# Residual thickness profile of a wafer rotating in a depleting cross-flow

## Premises and notation

- The gas flows along $+x$. The wafer has radius $R$, and its centre, at $x=0$, lies on the rotation axis.
- Take steady plug flow with a constant volume flow $q$ per unit width. Wafer and surrounding susceptor consume the precursor at a rate $k_sC$ per unit area, where $C$ is the concentration and $k_s$ is uniform.
- The precursor balance is then $q\,dC/dx=-k_sC$. With the growth rate proportional to $C$, the static profile is

$$G(x)=G_0\,e^{-x/L},\qquad L=q/k_s. \tag{1}$$

- Rotation is taken to leave $G(x)$ unchanged in the reactor frame.
- The wafer turns at constant angular speed $\Omega$, and the growth time $t_g$ spans a whole number of turns.

A wafer point with polar coordinates $(r,\varphi)$ sits at $x=r\cos\theta$, where $\theta=\varphi+\Omega t$. Its thickness $h$ is the time integral of $G$. Over whole turns the starting angle $\varphi$ drops out:

$$\frac{h(r)}{h_0}=\left\langle e^{-u\cos\theta}\right\rangle,\qquad \langle f\rangle\equiv\frac{1}{2\pi}\int_0^{2\pi}f\,d\theta. \tag{2}$$

Here $u=r/L$, and $h_0=G_0t_g$ is the centre thickness. Write $\varepsilon=R/L$. The quantity wanted is the edge excess $\Delta=h(R)/h_0-1$.

**Setting.** Silicon grows from SiHCl₃ at 1100 °C on a wafer of diameter 300 mm. The decay length $L$ is assumed to be 60 cm, so $\varepsilon$ = 0.25. Precursor and temperature enter through $G_0$ and $L$. All numbers below belong to this model.

## A wrong attempt

**This attempt contains a faulty line, and its answer is wrong.**

Expand the integrand of (2) for $u\ll1$:

$$e^{-u\cos\theta}=1-u\cos\theta+\tfrac12u^2\cos^2\theta+O(u^3). \tag{A}$$

The point spends equal times upstream and downstream, so the linear term cancels:

$$\langle u\cos\theta\rangle=0. \tag{B}$$

The quadratic term has the same sign on both sides and survives. The point swings out to $x=\pm r$, so put $x^2=r^2$:

$$\left\langle\tfrac12u^2\cos^2\theta\right\rangle\;\to\;\tfrac12u^2. \tag{C}$$

Collect the terms:

$$\frac{h_{\rm w}(r)}{h_0}=1+\frac{r^2}{2L^2},\qquad \Delta_{\rm w}=\frac{R^2}{2L^2}\qquad\text{(wrong)}. \tag{D}$$

In the setting, (D) puts the edge 3.125 % above the centre.

## The symptom: rotation creates silicon

A disc turning about its centre covers the same region of the reactor at every instant. The volume deposited per unit time is the integral of $G$ over that region. The area-mean thickness $\bar h$ must therefore be the same with and without rotation.

**Wafer at rest.** Cut it into strips of width $dx$ and length $2\sqrt{R^2-x^2}$, and put $s=x/R$. This route needs no angular average:

$$\frac{\bar h}{h_0}=\frac{2}{\pi}\int_{-1}^{1}\sqrt{1-s^2}\;e^{-\varepsilon s}\,ds=1+\frac{\varepsilon^2}{8}+O(\varepsilon^4). \tag{3}$$

In the expansion the odd powers of $s$ vanish by symmetry, and $\int_{-1}^{1}s^2\sqrt{1-s^2}\,ds=\pi/8$.

**Wafer rotating, according to (D).** Sum over rings:

$$\frac{\bar h_{\rm w}}{h_0}=\frac{2}{R^2}\int_0^R\left(1+\frac{r^2}{2L^2}\right)r\,dr=1+\frac{\varepsilon^2}{4}. \tag{4}$$

The mean exceeds the centre thickness by 0.783 % according to the integral in (3), but by 1.56 % according to (4). Profile (D) holds more silicon than was deposited.

The mismatch is of order $\varepsilon^2$, the order that the attempt claims to keep. The dropped higher terms cannot repair it, so a second-order coefficient is wrong.

## The faulty line

Lines (A) and (B) stand. **Line (C) is the fault:** it replaces $\cos^2\theta$ by its peak value, 1, instead of its mean. Since $\cos^2\theta=\tfrac12(1+\cos2\theta)$ and $\cos2\theta$ averages to zero,

$$\langle\cos^2\theta\rangle=\tfrac12,\qquad \langle x^2\rangle=\tfrac12r^2. \tag{5}$$

Geometry gives the same result. With $y$ the coordinate across the flow, the point moves on the circle $x^2+y^2=r^2$. A full turn treats $x$ and $y$ alike, so each square averages to $r^2/2$. Rule (C), applied to both, would give $r^2=2r^2$.

Line (C) describes a different motion, in which the point spends half its time at $x=-r$ and half at $x=+r$. That gives

$$\tfrac12\left(e^{u}+e^{-u}\right)=\cosh u=1+\tfrac12u^2+O(u^4),$$

which is (D) to second order. A steadily rotating point also passes through all the positions in between, where $x^2<r^2$.

## Mended derivation

The exponential series converges uniformly in $\theta$, so (2) may be averaged term by term.

**Odd powers.** The shift $\theta\to\theta+\pi$ reverses their sign and leaves the average unchanged, so they average to zero.

**Even powers.** Expand $\cos^{2n}\theta=4^{-n}(e^{i\theta}+e^{-i\theta})^{2n}$ by the binomial theorem. Every oscillating term averages to zero, leaving the middle one:

$$\langle\cos^{2n}\theta\rangle=\frac{(2n)!}{4^n\,(n!)^2}. \tag{6}$$

**Sum.** The factor $(2n)!$ cancels the factorial of the exponential series:

$$\frac{h(r)}{h_0}=\sum_{n=0}^{\infty}\frac{1}{(n!)^2}\left(\frac{u}{2}\right)^{2n}=I_0\!\left(\frac rL\right). \tag{7}$$

This is the series of the modified Bessel function $I_0$. Under the stated premises the turn-averaged growth rate is $G_0I_0(r/L)$ for any $r/L$, and

$$\boxed{\;\Delta=I_0\!\left(\frac RL\right)-1=\frac{R^2}{4L^2}+\frac{R^4}{64L^4}+\dots\;} \tag{8}$$

For $R\ll L$ this reduces to $\Delta\approx R^2/(4L^2)$.

**Consequences.**

- Linear depletion cancels. The leading residual comes from the curvature of the static profile and equals $R^2G''(0)/(4G_0)$.
- All coefficients in (7) are positive, so the thickness rises monotonically from centre to edge. The gain upstream outweighs the loss downstream.

**Truncation error.** At the edge, term $n+1$ of (7) is $\varepsilon^2/[4(n+1)^2]$ times term $n$. For $n\ge2$ this ratio is at most $\varepsilon^2/36$. Comparison with a geometric series gives, for $\varepsilon<6$,

$$0<\Delta-\frac{\varepsilon^2}{4}<\frac{\varepsilon^4/64}{1-\varepsilon^2/36}. \tag{9}$$

**Volume balance again.** With $d[uI_1(u)]/du=uI_0(u)$, where $I_1$ is the modified Bessel function of order one,

$$\frac{\bar h}{h_0}=\frac{2}{\varepsilon^2}\int_0^{\varepsilon}u\,I_0(u)\,du=\frac{2I_1(\varepsilon)}{\varepsilon}=1+\frac{\varepsilon^2}{8}+O(\varepsilon^4). \tag{10}$$

The mean excess is now 0.783 %, in agreement with (3). The symptom is gone.

## Size of the error in the setting

The table lists the excess over the centre thickness, $h(r)/h_0-1$, in percent.

| $r$ (mm) | Wrong: $r^2/(2L^2)$ | Leading order: $r^2/(4L^2)$ | Full: $I_0(r/L)-1$ |
|---|---|---|---|
| 50 | 0.3472 | 0.1736 | 0.1737 |
| 100 | 1.389 | 0.6944 | 0.6957 |
| 150 | 3.125 | 1.562 | 1.569 |

- **Factor.** The slip overstates the edge excess by a factor of 1.992. The factor tends to 2 as $R/L\to0$.
- **Slip against truncation.** The slip adds 1.56 percentage points. Stopping (8) at its first term loses 0.0061 percentage points, less than a hundredth as much.
- **Thickness.** For an assumed centre thickness of 10 µm, the edge is thicker by 157 nm. The wrong formula gives 312 nm.
- **Benefit of rotation.** At rest, the upstream and downstream edges differ by $2h_0\sinh\varepsilon$, or 50.5 % of $h_0$. Rotation shrinks the thickness range by a factor of 32.2. The wrong formula credits it with a factor of 16.2.

**Effect on a design decision.** Assume a tolerance $\delta$ of 2 % on the edge excess.

- The wrong formula rejects the process. It demands $L\ge R/\sqrt{2\delta}$ = 75 cm, which by (1) means 25 % more flow at fixed $k_s$.
- The mended leading term demands $L\ge R/(2\sqrt\delta)$ = 53.0 cm, smaller by a factor of $\sqrt2$.
- The full condition $I_0(R/L)\le1+\delta$ requires $L$ to be at least 53.2 cm. The model reactor, with $L$ = 60 cm, meets the tolerance at its present flow.

For which decay lengths does the slip change the verdict on the process? The plot shows the edge excess against $L$ at fixed $R$ = 150 mm: the leading term almost coincides with the full result (8), while the wrong formula (D) lies about twice as high. Between the two marked lengths, 53.2 cm and 75 cm, the wafer meets the tolerance of 2 %, yet (D) rejects it.

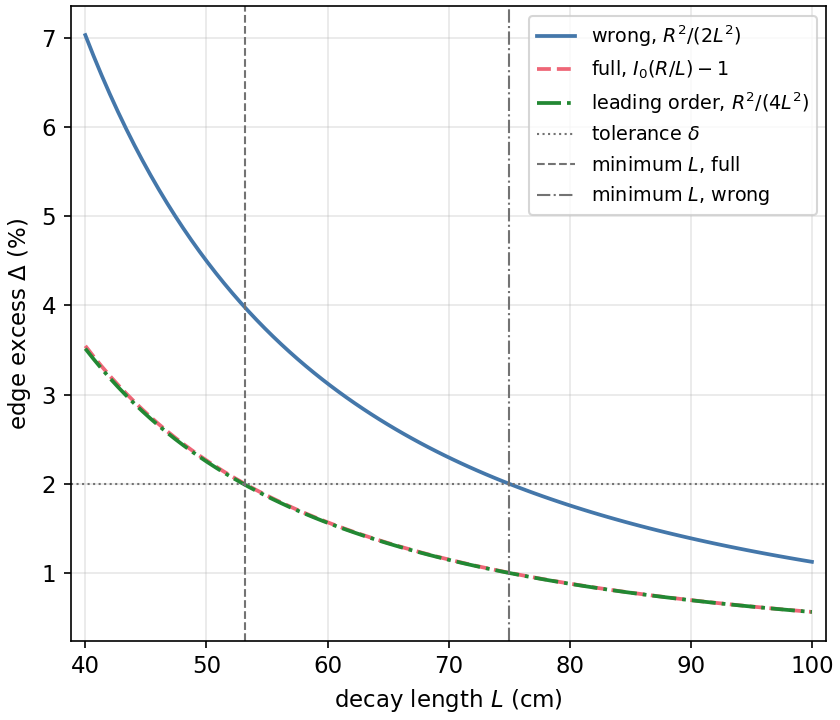

